# Does a loop rotate the tripod dark states by the solid angle, or by half of it?

## Question

I am modelling a tripod in $^{87}$Sr on the 689 nm line: three ground sublevels $|1\rangle,|2\rangle,|3\rangle$, each coupled resonantly to one excited state $|e\rangle$. My Rabi frequencies are real, $(\Omega_1,\Omega_2,\Omega_3)=\Omega\,\mathbf n$, with

$$\mathbf n=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta),$$

and I take $\mathbf n$ slowly round a closed loop. There are two dark states, and for a spin 1/2 the Berry phase is half the solid angle. Does the dark pair turn by half the solid angle too? How much population moves from one dark state to the other?

## Answer

It turns by the **full** solid angle. The half-angle argument is wrong, and a loop that can be followed by hand exposes it.

### Premises

Take a four-level model of an atom at rest, in the rotating-wave approximation, on resonance, without decay and with constant $\Omega>0$:

$$H=\frac{\hbar\Omega}{2}\big(|e\rangle\langle B|+|B\rangle\langle e|\big),\qquad |B\rangle=\sum_{k=1}^3 n_k|k\rangle .$$

The states $(|B\rangle\pm|e\rangle)/\sqrt2$ have energies $\pm\hbar\Omega/2$. The two dark states have zero energy:

$$|D_1\rangle=\sin\varphi\,|1\rangle-\cos\varphi\,|2\rangle,$$

$$|D_2\rangle=\cos\theta\,\big(\cos\varphi\,|1\rangle+\sin\varphi\,|2\rangle\big)-\sin\theta\,|3\rangle .$$

Read as real three-vectors, $(D_1,D_2,\mathbf n)$ form a right-handed orthonormal frame. Let the loop be piecewise smooth and take a time $T$. In the limit $\Omega T\to\infty$ the adiabatic theorem keeps a dark state in the dark plane, with no dynamical phase.

Let $S$ be the enclosed solid angle, positive for a loop that runs anticlockwise as seen from outside the sphere. For a loop that avoids the poles,

$$S=\oint(1-\cos\theta)\,d\varphi\pmod{4\pi}.\tag{1}$$

Write a dark state as $c_1|D_1\rangle+c_2|D_2\rangle$. The holonomy $U$ is the matrix that takes the initial column $(c_1,c_2)$ to the final one, and rotations are written

$$R(x)=\begin{pmatrix}\cos x&-\sin x\\ \sin x&\cos x\end{pmatrix}.$$

### The wrong attempt

**Step 1.** The dark basis is real, so adiabatic transport rotates the dark plane. The circular states

$$|D_\pm\rangle=\frac{|D_1\rangle\pm i|D_2\rangle}{\sqrt2}$$

are eigenvectors of every such rotation, so each returns with a phase factor $e^{i\gamma_\pm}$.

**Step 2.** These are two states steered by a unit vector $\mathbf n$, so treat them as spin up and spin down along $\mathbf n$ and copy the spin-1/2 phases:

$$\gamma_\pm=\mp S/2.\qquad\textbf{(wrong)}$$

**Step 3.** Since $|D_1\rangle=(|D_+\rangle+|D_-\rangle)/\sqrt2$, these phases send it to $\cos(S/2)|D_1\rangle+\sin(S/2)|D_2\rangle$. The holonomy and the probability of transfer from $D_1$ to $D_2$ would be

$$U_{\rm wrong}=R(S/2),\qquad P_{\rm wrong}=\sin^2(S/2).\qquad\textbf{(wrong)}$$

### The symptom

Take $\mathbf n$ round one octant along great circles, $\hat z\to\hat x\to\hat y\to\hat z$, so that $S=\pi/2$. At the start and the end the dark plane is spanned by $|1\rangle$ and $|2\rangle$. The wrong formula turns $|1\rangle$ by $\pi/4$ and predicts equal populations in these two states.

Now follow the atom directly. On each leg one coupling vanishes, so one bare state is uncoupled and stays fixed. The dark state orthogonal to it is a real unit vector, for which $\langle D|dD\rangle=0$, so it is followed without a phase.

1. From $\hat z$ to $\hat x$, state $|2\rangle$ is uncoupled. The atom follows $\cos\theta|1\rangle-\sin\theta|3\rangle$ from $|1\rangle$ to $-|3\rangle$.
2. From $\hat x$ to $\hat y$, state $|3\rangle$ is uncoupled. The atom stays in $-|3\rangle$.
3. From $\hat y$ to $\hat z$, state $|1\rangle$ is uncoupled. The atom follows $\cos\theta|2\rangle-\sin\theta|3\rangle$ from $-|3\rangle$ to $|2\rangle$.

The transfer $|1\rangle\to|2\rangle$ is **complete**. The dark plane has turned by $\pi/2$, twice the predicted angle.

The equator gives a second contradiction. There $\Omega_3=0$ throughout, so $H|3\rangle=0$ and $|3\rangle$ is unchanged at any speed. With $S=2\pi$, however, $U_{\rm wrong}=R(\pi)$ reverses its sign.

### The faulty line

The fault is in Step 2. Berry's formula for a state of spin projection $m$ along $\mathbf n$ is $\gamma_m=-mS$. The coefficient is set by how the state transforms when $\mathbf n$ is rotated, and counting the dark states does not determine it.

Here the three ground amplitudes transform as a vector. The generators of these rotations in the space of couplings are the spin-1 matrices $(J_k)_{ij}=-i\epsilon_{kij}$, which act as $(\mathbf n\cdot\mathbf J)\,\mathbf v=i\,\mathbf n\times\mathbf v$. With $\mathbf n\times D_1=D_2$ and $\mathbf n\times D_2=-D_1$,

$$(\mathbf n\cdot\mathbf J)|D_\pm\rangle=\pm|D_\pm\rangle,\qquad(\mathbf n\cdot\mathbf J)|B\rangle=0 .$$

The dark pair is therefore the $m=\pm1$ part of a spin 1, whose $m=0$ member is the bright state. Step 2 should read $\gamma_\pm=\mp S$.

### The mended derivation

Differentiating the basis gives

$$dD_1=(\cos\theta\,D_2+\sin\theta\,B)\,d\varphi,\qquad dD_2=-B\,d\theta-\cos\theta\,D_1\,d\varphi .$$

The diagonal elements $\langle D_a|dD_a\rangle$ vanish, and

$$\langle D_1|dD_2\rangle=-\cos\theta\,d\varphi=-\langle D_2|dD_1\rangle .$$

Projecting the Schrödinger equation on the dark plane gives $dc_a=-\sum_b\langle D_a|dD_b\rangle c_b$, that is,

$$d\begin{pmatrix}c_1\\c_2\end{pmatrix}=\cos\theta\,d\varphi\begin{pmatrix}0&1\\-1&0\end{pmatrix}\begin{pmatrix}c_1\\c_2\end{pmatrix}.$$

The same constant matrix appears at every point of the path, so path ordering drops out and

$$U=R(-\beta),\qquad\beta=\oint\cos\theta\,d\varphi .$$

If the loop winds $w$ times round the polar axis, Eq. (1) gives $\beta=2\pi w-S$ modulo $4\pi$. Since $R$ has period $2\pi$,

$$\boxed{U=R(S),\qquad P=\sin^2S.}\tag{2}$$

The angle of rotation is the same in every right-handed basis of the dark plane, so the result extends by continuity to loops through a pole. The octant now gives $P=1$ and the equator gives the identity, as found by hand. Equation (2) also gives $|D_\pm\rangle\to e^{\mp iS}|D_\pm\rangle$, in agreement with the spin-1 argument.

### The size of the error

The wrong attempt misses a rotation angle $S/2$. In the populations,

$$P-P_{\rm wrong}=\sin\frac{3S}{2}\,\sin\frac S2 ,$$

and for small loops $P/P_{\rm wrong}=4\cos^2(S/2)$ tends to 4.

For your strontium tripod, take a cone $\theta=\theta_0$, $\varphi=\omega t$, with $\omega=2\pi/T$ and $S=2\pi(1-\cos\theta_0)$. Start in $|D_1\rangle$, which is $-|2\rangle$ at $\varphi=0$. In the adiabatic limit $P$ is then the final population of $|1\rangle$ and $|3\rangle$ together.

This loop can also be solved without the adiabatic limit. Using the derivatives above and $\dot B=-\omega\sin\theta_0\,D_1$, the amplitudes in the moving basis $(D_1,D_2,B,e)$ obey $\dot{\mathbf c}=M\mathbf c$, with the constant matrix

$$M=\begin{pmatrix}0&\omega\cos\theta_0&\omega\sin\theta_0&0\\-\omega\cos\theta_0&0&0&0\\-\omega\sin\theta_0&0&0&-i\Omega/2\\0&0&-i\Omega/2&0\end{pmatrix}.$$

The four-level transfer probability is $P_4=|(e^{MT})_{21}|^2$. With an assumed $\Omega/2\pi$ of 1 MHz and an assumed loop time of 0.1 ms, the model gives:

| $\theta_0$ | $S$ (rad) | Wrong angle $S/2$ (rad) | $P_{\rm wrong}$ | $P$, Eq. (2) | $P_4$ |
|---|---|---|---|---|---|
| 15° | 0.214 | 0.107 | 0.0114 | 0.0451 | 0.0452 |
| 30° | 0.842 | 0.421 | 0.1669 | 0.5563 | 0.5565 |
| 45° | 1.840 | 0.920 | 0.6331 | 0.9291 | 0.9287 |
| 60° | 3.142 | 1.571 | 1.0000 | 0 | 0 |

The four-level result differs from Eq. (2) by less than one part in a thousand of the total population in every row. On the 30° cone the half-angle formula predicts a transfer of 16.7% where Eq. (2) gives 55.6%, too low by a factor of 3.33. On the 60° cone, where $S=\pi$, it predicts complete transfer, whereas the adiabatic loop returns the atom to its initial state with the sign reversed.

The plot below shows $P=\sin^2S$ and $P_{\rm wrong}=\sin^2(S/2)$ against the cone angle, with the four-level values $P_4$ for $\Omega/2\pi$ of 1 MHz and a loop time of 0.1 ms as points. The points follow Eq. (2), which reaches complete transfer at $\theta_0$ = 41.4°, where $S=\pi/2$. It has fallen back to zero at 60°, just where the half-angle curve reaches its first maximum.

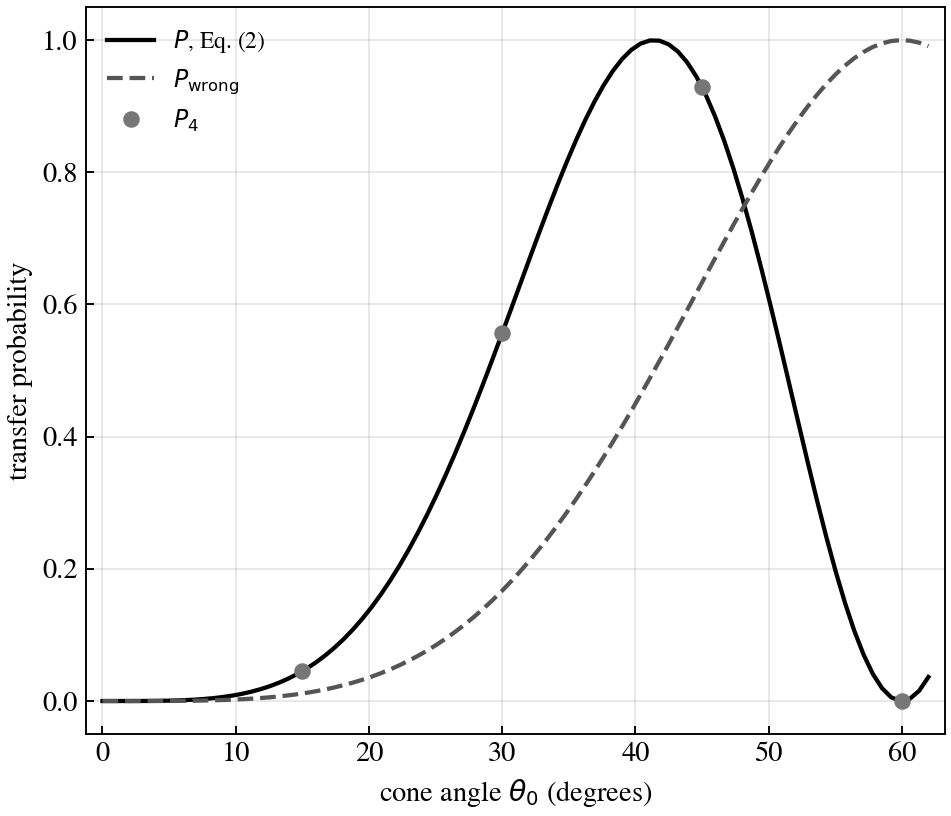

